A four-site model of a pancake void crossing a solder contact

A pancake void spreads along a contact from the edge where current crowds. Let u be the speed at which atoms drift away from the contact, b the width of the crowded strip ahead of the void tip, d the void thickness and L the contact length. The general statement is

V = u b/d and t_cross = L d/(u b).

A row of four sites gives both formulas exactly, with V as the mean tip speed, for every starting state admitted below.

Premises

The contact is a row of four sites, each of width a, numbered from the crowded edge. All volumes are per unit depth, measured along the contact at right angles to the row. The strip covers the first two sites that are not yet open, so b = 2a and L = 4a.

Let h be the volume removed from a site, divided by its contact area. The missing volume sits in pores, and solder between them carries the current until h = d. The site is then open, removal there stops, and the strip moves on by one site. Inside the strip h grows at the rate u; outside it h is constant. No atoms flow back. When one intact site remains, its removal rate is still u.

At time zero site 1 has h = s, with 0 ≤ s < d, and the other sites have h = 0.

Closed solution

Let tₙ be the time at which site n opens. Sites 1 and 2 are in the strip from the start:

t₁ = (d − s)/u
t₂ = d/u

Site 3 enters the strip when site 1 opens, and site 4 enters when site 2 opens. Each enters with h = 0 and therefore needs a time d/u:

t₃ = t₁ + d/u = (2d − s)/u
t₄ = t₂ + d/u = 2d/u

The times are in ascending order for every allowed s, as the sequence of openings requires. The starting value s has dropped out of t₄. Since L/b = 2,

t₄ = 2d/u = L d/(u b).

The mean tip speed over the whole contact is L/t₄ = u b/d.

The volume account confirms this. The void finally holds 4ad. Of this, as was missing at the start, 2au t₃ = 4ad − 2as left while two sites were in the strip, and au(t₄ − t₃) = as left from the last site. The sum is 4ad.

Numbers for a model bump

Take a model of a eutectic SnPb bump at 125 °C. Its parameters are assumed, so the results belong to the model and not to the alloy. Electrons enter the solder through the contact and push atoms away from it. With diffusivity D, effective charge number of magnitude Z and field strength E, and with no other driving force, the Nernst–Einstein relation gives

u = D Z e E/(k_B T).

The assumed values D = 10⁻¹⁶ m²/s, Z = 30 and E = 200 V/m give u = 63.0 nm/h. The assumed lengths are a = 10 µm and d = 2 µm, so b = 20 µm and L = 40 µm. The general formulas then give V = 0.630 µm/h and t_cross = 63.5 h.

The opening times t₁, t₂, t₃, t₄ in hours, for three starting states, are:

s = 0: 31.8, 31.8, 63.5, 63.5
s = 0.5 µm (assumed): 23.8, 31.8, 55.6, 63.5
s = d/2: 15.9, 31.8, 47.7, 63.5

From a flat start, s = 0, the tip jumps two sites at a time. With s = d/2 it advances one site per equal interval d/(2u), so its speed is a/(d/(2u)) = u b/d at each step. The crossing time is the same in all three cases.

The line for t₄ is horizontal: site 4 opens at 63.5 h whatever the starting value s. The opening times of all four sites are plotted against s for the model bump, with u = 63.0 nm/h and d = 2 µm held fixed. The lines for t₁ and t₃ fall as s grows, and at s = d/2 the four times are equally spaced.

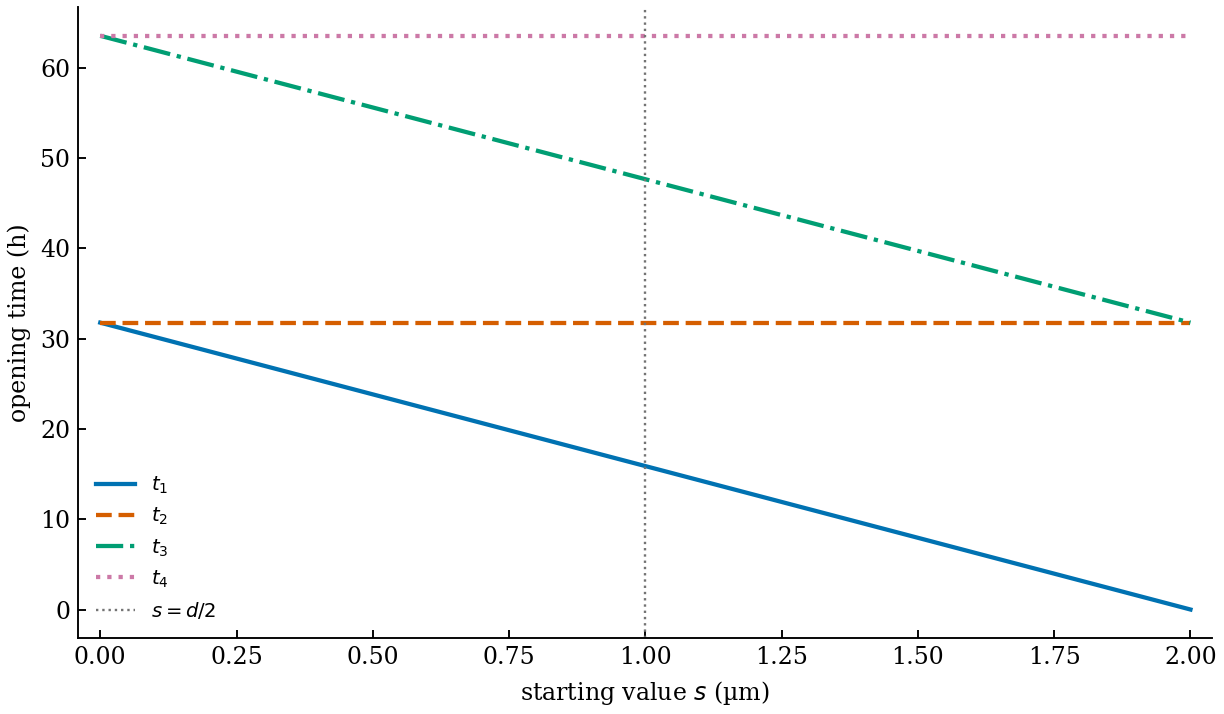

Comparison with the general statement

The agreement in crossing time rests on L being a whole number of strip widths. For a contact of three sites the crossing ends at t₃ = (2d − s)/u, while L d/(u b) = 3d/(2u). The difference is (d/2 − s)/u, which vanishes for s = d/2. From a flat start the three-site model needs 63.5 h, against 47.7 h from the formula.

Now let the sites become infinitely narrow while b stays fixed, and let the tip move steadily at speed V. A point at distance y ahead of the tip, with 0 ≤ y ≤ b, has been in the strip for a time (b − y)/V. Hence

h(y) = u(b − y)/V.

The void opens at y = 0, where h = d. This gives V = u b/d and the linear ramp h(y) = d(1 − y/b).

If this ramp is present at time zero, the tip moves at V from the first moment and crosses any length L in L d/(u b). The start s = d/2 is the two-site form of the ramp: h equals d/2 in the first site of the strip and 0 in the second.